# Cone of magnetic-field directions insensitive to gate noise

## 1. Premises and conventions

A quantum dot holds one hole or one electron, and a gate at voltage $V$ shapes the confinement.

- **P1.** At zero magnetic field the qubit level is a Kramers doublet, separated from all other levels.
- **P2.** The field $\mathbf B=B\,\mathbf b$ is static and uniform, with $B>0$ and $|\mathbf b|=1$. The Hamiltonian of the doublet is kept to first order in $B$.
- **P3.** The g-matrix defined in Section 2 is a smooth function of $V$ and is nonsingular at the working point $V_0$.
- **P4.** The noise $\delta V=V-V_0$ is Gaussian, with zero mean and standard deviation $\sigma_V$. It is constant during one run and varies from run to run. No other source of dephasing is included.
- **P5.** The shift of the qubit frequency is kept to the lowest nonvanishing order in $\delta V$.

A prime means $d/dV$ at $V_0$, with the vector $\mathbf B$ held fixed. Vectors are columns, and $\mathsf T$ denotes the transpose. An *axis* is a pair of opposite directions $\pm\mathbf b$, counted once.

## 2. Larmor frequency and the tensor G

Project the Hamiltonian on the doublet and drop the zero-field energy, which is common to both states. The term linear in $\mathbf B$ is odd under time reversal. The two Kramers partners therefore have opposite expectation values of it, and its $2\times2$ matrix is traceless.

A traceless Hermitian $2\times2$ matrix is a real combination of the Pauli matrices $\boldsymbol\sigma=(\sigma_1,\sigma_2,\sigma_3)$. By P2 the three coefficients are linear in $\mathbf B$, so

$$H=\tfrac12\mu_B\,\boldsymbol\sigma\cdot\big(g(V)\,\mathbf B\big). \tag{1}$$

Here $\mu_B$ is the Bohr magneton. Equation (1) defines the real $3\times3$ matrix $g$, which need not be symmetric.

For a real vector $\mathbf a$, the anticommutation of the Pauli matrices gives $(\boldsymbol\sigma\cdot\mathbf a)^2=|\mathbf a|^2\,\mathbb 1$. Being traceless, $H$ has the eigenvalues $\pm\tfrac12\mu_BB\,|g\mathbf b|$. Their difference defines the Larmor frequency $\omega$:

$$\hbar\omega=\mu_BB\,g^*,\qquad g^*=\sqrt{\mathbf b^{\mathsf T}G\,\mathbf b},\qquad G=g^{\mathsf T}g. \tag{2}$$

$G$ is symmetric. By P3, $g\mathbf b\neq0$ for every direction, so $G$ is positive definite and $g^*>0$.

The basis of the doublet is a free choice at each $V$. A unitary change of basis $U$ rotates the Pauli matrices, $U^\dagger\sigma_iU=\sum_jR_{ij}\sigma_j$, with $R$ a rotation matrix. In (1) this replaces $g$ by $R^{\mathsf T}g$, and

$$G\;\to\;g^{\mathsf T}RR^{\mathsf T}g=G.$$

Thus $G(V)$ and its voltage derivatives do not depend on the basis, even when $U$ depends on $V$.

## 3. Charge sensitivity and dephasing

Define the real symmetric matrix

$$S=G'=g'^{\mathsf T}g+g^{\mathsf T}g'.$$

Differentiating $g^{*2}=\mathbf b^{\mathsf T}G\,\mathbf b$ at fixed $\mathbf b$ gives $2g^*(g^*)'=\mathbf b^{\mathsf T}S\,\mathbf b$. The first-order charge sensitivity is then

$$\omega'=\frac{\mu_BB}{\hbar}\,\frac{\mathbf b^{\mathsf T}S\,\mathbf b}{2g^*}. \tag{3}$$

In one run the relative phase of the two eigenstates departs from its noise-free value by $\delta\omega\,t$, where $\delta\omega=\omega(V)-\omega(V_0)$. Define the coherence as the modulus of the average over runs,

$$W(t)=\big|\langle e^{-i\,\delta\omega\,t}\rangle\big|.$$

For $\omega'\neq0$, P5 gives $\delta\omega=\omega'\delta V$. Completing the square in the Gaussian integral of P4 gives

$$W(t)=e^{-\omega'^2\sigma_V^2t^2/2}=e^{-(t/T_2^*)^2},\qquad T_2^*=\frac{\sqrt2}{\sigma_V|\omega'|}. \tag{4}$$

The factor multiplying $\mathbf b^{\mathsf T}S\,\mathbf b$ in (3) is finite and positive. The first-order dephasing rate therefore vanishes if and only if

$$\boxed{\;\mathbf b^{\mathsf T}\,\frac{dG}{dV}\,\mathbf b=0\;} \tag{5}$$

Call a solution of (5) an *insensitive direction*. The condition does not contain $B$ and is even in $\mathbf b$, so it selects axes.

Along an insensitive direction P5 calls for the next order, $\delta\omega=\tfrac12\omega''\delta V^2$. Differentiating (3) once more,

$$\omega''=\frac{\mu_BB}{\hbar}\left[\frac{\mathbf b^{\mathsf T}G''\mathbf b}{2g^*}-\frac{(\mathbf b^{\mathsf T}S\,\mathbf b)^2}{4g^{*3}}\right],$$

and (5) removes the second term. The Gaussian average of the phase factor is now $(1+i\omega''\sigma_V^2t)^{-1/2}$, so

$$W(t)=\big(1+\omega''^2\sigma_V^4t^2\big)^{-1/4}. \tag{6}$$

For $\omega''\ne0$ the decay time scales as $\sigma_V^{-2}$, in place of the $\sigma_V^{-1}$ of (4).

## 4. When a cone exists

By the spectral theorem, $S$ has real eigenvalues $s_1,s_2,s_3$ and orthonormal eigenvectors. Let $b_1,b_2,b_3$ be the components of $\mathbf b$ along these eigenvectors. Condition (5) reads

$$s_1b_1^2+s_2b_2^2+s_3b_3^2=0,\qquad b_1^2+b_2^2+b_3^2=1. \tag{7}$$

**Theorem 1.** For $\det S\neq0$, insensitive directions exist if and only if $S$ has eigenvalues of both signs. They then form an elliptic cone.

*Necessity.* The left side of the first equation in (7) is a weighted mean of the eigenvalues, with weights $b_i^2$. It lies between the smallest and the largest eigenvalue. If all three are positive, or all three negative, it cannot vanish.

*Sufficiency.* With both signs present and no zero eigenvalue, two eigenvalues share a sign. Equation (7) is unchanged by $S\to-S$, so take $s_1,s_2>0>s_3$. Write

$$\mathbf b=(\sin\vartheta\cos\varphi,\;\sin\vartheta\sin\varphi,\;\cos\vartheta).$$

Then (7) becomes $(s_1\cos^2\varphi+s_2\sin^2\varphi)\sin^2\vartheta=|s_3|\cos^2\vartheta$, that is,

$$\tan^2\vartheta=\frac{|s_3|}{s_1\cos^2\varphi+s_2\sin^2\varphi}. \tag{8}$$

The right side is finite and positive for every $\varphi$. Each azimuth thus has one solution $\vartheta$ between $0$ and $\pi/2$, and a second at $\pi-\vartheta$. The solutions trace two opposite closed curves on the unit sphere.

The lines through these curves cut the plane at unit distance along eigenvector 3 in the ellipse $s_1X^2+s_2Y^2=|s_3|$, with $X$ and $Y$ measured along eigenvectors 1 and 2. They form an elliptic cone. ∎

The cone surrounds the eigenvector whose eigenvalue has the odd sign out. Its half-angles in the two symmetry planes are $\arctan\sqrt{|s_3|/s_1}$ and $\arctan\sqrt{|s_3|/s_2}$. Eigenvalues depend continuously on $S$, so for nonsingular $S$ the presence or absence of the cone survives a sufficiently small change of the working point.

For singular $S$, set $s_3=0$ in (7) and read off the solutions:

| Remaining eigenvalues | Insensitive directions |
|---|---|
| $s_1s_2>0$ | the single axis $b_1=b_2=0$ |
| $s_1s_2<0$ | the two planes $b_2=\pm\sqrt{-s_1/s_2}\;b_1$ |
| $s_1\neq0$, $s_2=0$ | the plane $b_1=0$ |
| $s_1=s_2=0$ | all directions |

The first, third and fourth rows have insensitive directions without eigenvalues of both signs. Theorem 1 therefore needs its premise $\det S\neq0$.

## 5. Two gates

Let gates A and C carry statistically independent noise, each as in P4, with standard deviations $\sigma_A$ and $\sigma_C$. Put $S_A=\partial G/\partial V_A$ and $S_C=\partial G/\partial V_C$. The average over runs factorises into two Gaussians of the form (4), so

$$\frac1{T_2^{*2}}=\frac{\sigma_A^2}{2}\left(\frac{\partial\omega}{\partial V_A}\right)^2+\frac{\sigma_C^2}{2}\left(\frac{\partial\omega}{\partial V_C}\right)^2 .$$

A sum of squares vanishes if and only if each term does. A common insensitive axis must satisfy

$$\mathbf b^{\mathsf T}S_A\mathbf b=0\quad\text{and}\quad\mathbf b^{\mathsf T}S_C\mathbf b=0. \tag{9}$$

**Theorem 2.** If $S_A$ is nonsingular and $S_C$ is not a multiple of $S_A$, there are at most four common axes.

*Step 1: normal form.* If the eigenvalues of $S_A$ share one sign, Theorem 1 leaves no axis. Otherwise label them $s_1,s_2>0>s_3$ as before. Equations (9) are homogeneous, so drop the normalisation of $\mathbf b$. Make the invertible linear substitution

$$u_1=\sqrt{|s_3|}\,b_3+\sqrt{s_1}\,b_1,\qquad u_2=\sqrt{s_2}\,b_2,\qquad u_3=\sqrt{|s_3|}\,b_3-\sqrt{s_1}\,b_1 .$$

It gives $\mathbf b^{\mathsf T}S_A\mathbf b=u_2^2-u_1u_3$.

*Step 2: parametrise the cone.* On the cone $u_1u_3=u_2^2\ge0$, so $u_1$ and $u_3$ cannot have opposite signs. Reversing $\mathbf u$ if necessary, write $u_1=p^2$ and $u_3=q^2$, and choose the sign of $pq$ to match $u_2$:

$$\mathbf u=(p^2,\;pq,\;q^2).$$

Axes on the cone correspond one to one to real ratios $p:q$, the ratio $1:0$ included.

*Step 3: impose the second condition.* In the new coordinates $\mathbf b^{\mathsf T}S_C\mathbf b=\mathbf u^{\mathsf T}M\mathbf u$, with $M$ real and symmetric. On the cone this is the quartic form

$$P(p,q)=M_{11}p^4+2M_{12}p^3q+(M_{22}+2M_{13})p^2q^2+2M_{23}pq^3+M_{33}q^4. \tag{10}$$

*Step 4: count the roots.* Suppose $P$ vanished identically. Then $M_{11}=M_{12}=M_{23}=M_{33}=0$ and $M_{22}=-2M_{13}$, so $\mathbf u^{\mathsf T}M\mathbf u=M_{22}(u_2^2-u_1u_3)$. This would make $S_C$ a multiple of $S_A$, against the premise. A nonzero quartic form has at most four root ratios $p:q$. ∎

Call the pair of gates *generic* if $\det S_A\ne0$ and, where $S_A$ has a cone, the roots of $P$ are simple. The nonreal roots of a real quartic come in conjugate pairs, so a generic pair has 0, 2 or 4 common axes.

**The bound is reached.** Take $S_A\propto\mathrm{diag}(1,1,-2)$ and $S_C\propto\mathrm{diag}(1,-2,1)$. Then $P\propto p^4-6p^2q^2+q^4$, with the four real roots $p/q=\pm(\sqrt2\pm1)$. They give $b_1^2=b_2^2=b_3^2$, the four body diagonals of a cube.

**The premises matter.** If $S_C$ is a multiple of $S_A$, any cone of $S_A$ is common to both gates. The singular forms $b_1b_2$ and $b_1b_3$ are not proportional, yet both vanish on the whole plane $b_1=0$.

## 6. Principal g-factors and rotating axes

Return to one gate. The principal g-factors $g_x,g_y,g_z$ are the positive square roots of the eigenvalues of $G$. Take them to be distinct, so that they and their axes vary smoothly with $V$:

$$G=QDQ^{\mathsf T},\qquad D=\mathrm{diag}(g_x^2,g_y^2,g_z^2).$$

The columns of the orthogonal matrix $Q(V)$ are the principal axes. Choose the coordinates $x,y,z$ along these axes at $V_0$, so that $Q(V_0)=\mathbb 1$.

Differentiating $Q^{\mathsf T}Q=\mathbb 1$ shows that $\Omega=Q'$ is antisymmetric. The product rule gives $S=D'+\Omega D-D\Omega$, or

$$S_{ii}=2g_ig_i',\qquad S_{ij}=\Omega_{ij}\,(g_j^2-g_i^2)\quad(i\neq j). \tag{11}$$

The slopes of the g-factors fix the diagonal of $S$. The rotation of the axes fixes the rest. Three cases follow.

**(a) Two slopes have opposite signs.** The form $\mathbf b^{\mathsf T}S\,\mathbf b$ is positive along one principal axis and negative along another. Since it is a weighted mean of the eigenvalues, these have both signs. For nonsingular $S$ a cone exists, whatever the rotation.

**(b) All slopes are positive and the axes are fixed.** $S$ is diagonal with positive entries, and no cone exists.

**(c) All slopes are positive and the axes rotate.** Take a rotation about $x$ by an angle $\theta(V)$, positive when the $y$ axis turns towards $+z$. With $\kappa=\theta'$, the nonzero entries of $\Omega$ are $\Omega_{zy}=-\Omega_{yz}=\kappa$, and

$$S=\begin{pmatrix}2g_xg_x'&0&0\\0&2g_yg_y'&-\kappa(g_z^2-g_y^2)\\0&-\kappa(g_z^2-g_y^2)&2g_zg_z'\end{pmatrix}. \tag{12}$$

The eigenvalue $2g_xg_x'$ is positive. The $yz$ block has a positive trace, so its larger eigenvalue is positive too. The remaining eigenvalue has the sign of the block's determinant,

$$4g_yg_zg_y'g_z'-\kappa^2(g_z^2-g_y^2)^2 .$$

This vanishes at $|\kappa|=\kappa_c$, where

$$\kappa_c=\frac{2\sqrt{g_yg_zg_y'g_z'}}{|g_z^2-g_y^2|}. \tag{13}$$

By Section 4 there is no insensitive direction for $|\kappa|<\kappa_c$, a single insensitive axis at $|\kappa|=\kappa_c$, and a cone for $|\kappa|>\kappa_c$. Growth of all three g-factors thus excludes a cone provided that the axes turn slowly enough.

## 7. Best direction when no cone exists

Let $S$ be positive definite. Compare directions at equal Larmor frequency: for each $\mathbf b$, set $B=\hbar\omega/(\mu_Bg^*)$ at the working point. Dividing (3) by the frequency from (2) gives the relative sensitivity

$$\lambda(\mathbf b)=\frac{\omega'}{\omega}=\frac{\mathbf b^{\mathsf T}S\,\mathbf b}{2\,\mathbf b^{\mathsf T}G\,\mathbf b},\qquad T_2^*=\frac{\sqrt2}{\sigma_V\,\omega\,\lambda}. \tag{14}$$

Since $G$ is positive definite, it has a positive definite square root. Substituting $\mathbf w=G^{1/2}\mathbf b$,

$$\lambda=\frac{\mathbf w^{\mathsf T}K\,\mathbf w}{\mathbf w^{\mathsf T}\mathbf w},\qquad K=\tfrac12\,G^{-1/2}S\,G^{-1/2}.$$

This is a weighted mean of the eigenvalues of the symmetric matrix $K$. Its minimum is the lowest eigenvalue, reached for $\mathbf b\propto G^{-1/2}\mathbf w$ with $\mathbf w$ the corresponding eigenvector.

For the matrix (12), $G^{1/2}=\mathrm{diag}(g_x,g_y,g_z)$, and

$$K=\begin{pmatrix}r_x&0&0\\0&r_y&-m\\0&-m&r_z\end{pmatrix},\qquad r_i=\frac{g_i'}{g_i},\qquad m=\frac{\kappa\,(g_z^2-g_y^2)}{2g_yg_z}.$$

Its eigenvalues are $r_x$ and

$$\lambda_\pm=\frac{r_y+r_z}{2}\pm\sqrt{\frac{(r_z-r_y)^2}{4}+m^2}. \tag{15}$$

Their product is $\lambda_+\lambda_-=r_yr_z-m^2=r_yr_z(1-\kappa^2/\kappa_c^2)$. Hence $\lambda_-$ falls to zero at the threshold (13).

For $m\neq0$ the eigenvector of $\lambda_-$ obeys $(r_y-\lambda_-)w_y=m\,w_z$. Write the field direction as $\mathbf b=(0,\cos\beta,\sin\beta)$ and use $b_i\propto w_i/g_i$:

$$\tan\beta=\frac{g_y}{g_z}\,\frac{r_y-\lambda_-}{m}. \tag{16}$$

This direction is the best one if $\lambda_-<r_x$. If $r_x<\lambda_-$, the best direction is $x$.

## 8. Numerical illustration: a model Ge hut wire dot

Take a model hole dot in a Ge hut wire, with $x$ along the wire, $y$ across it in the substrate plane, and $z$ normal to the substrate. These are taken as the principal axes at $V_0$. The following parameters are assumed, and all results belong to this model.

- Assumed g-factors: $g_x$ = 0.5, $g_y$ = 1.0, $g_z$ = 4.0.
- Assumed slopes, all positive: $g_x'$ = 0.1 V⁻¹, $g_y'$ = 0.4 V⁻¹, $g_z'$ = 4.0 V⁻¹.
- Assumed rotation rate about the wire: $\kappa$ = 0.3 rad/V.
- Assumed gate noise: $\sigma_V$ = 0.1 mV.

The qubit is operated at $\omega/2\pi$ = 5 GHz.

**Test for a cone.** Equation (12) gives $S_{xx}$ = 0.100 V⁻¹, $S_{yy}$ = 0.800 V⁻¹, $S_{zz}$ = 32 V⁻¹ and $S_{yz}$ = −4.50 V⁻¹. The eigenvalues of $S$ are 0.100, 0.164 and 32.6 V⁻¹.

All three are positive, so by Theorem 1 no cone exists. In agreement with this, (13) gives $\kappa_c$ = 0.337 rad/V, above the assumed rate. By (9), adding a second noisy gate cannot produce a common insensitive axis.

**Best direction.** Here $m$ = 0.5625 V⁻¹, and (15) gives $\lambda_-$ = 0.0625 V⁻¹ and $\lambda_+$ = 1.34 V⁻¹. Since $\lambda_-$ is below $r_x$ = 0.200 V⁻¹, the best direction lies in the $yz$ plane. By (16) it is tilted from $y$ towards $+z$ by $\beta$ = 8.53°.

Equations (2) and (14) give:

| Field direction | $g^*$ | $B$ (T) | $\lambda$ (V⁻¹) | $T_2^*$ (ns) |
|---|---|---|---|---|
| $z$ | 4.0 | 0.0893 | 1 | 450 |
| $y$ | 1.0 | 0.357 | 0.400 | 1130 |
| $x$ | 0.5 | 0.714 | 0.200 | 2250 |
| best, Eq. (16) | 1.15 | 0.310 | 0.0625 | 7200 |

At equal Larmor frequency, the best direction lengthens $T_2^*$ by a factor of 16 over a field along $z$, and by a factor of 3.20 over a field along the wire. Because $S$ is positive definite, the decay keeps the Gaussian form (4) in every direction, and 7200 ns is the longest $T_2^*$ of the model at this frequency.

The assumed rotation rate, $\kappa$ = 0.3 rad/V, is compared in the figure with $\kappa=0$, $\kappa_c$ and $3\kappa_c/2$ through the sensitivity (14) for a field in the $yz$ plane, with the g-factors and their slopes held at the assumed values. With fixed axes $\lambda$ is lowest along $y$ in this plane, while the assumed rotation moves the minimum to $\beta$ = 8.53° and lowers it to 0.0625 V⁻¹, still above zero. At $\kappa_c$ the curve touches zero at the single insensitive axis, and at $3\kappa_c/2$ it crosses zero twice, where the cone cuts the plane.

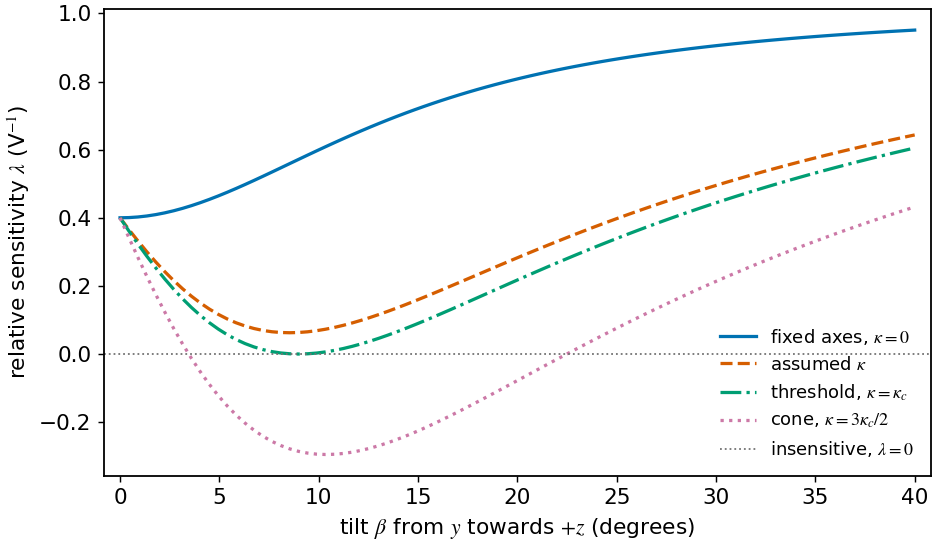

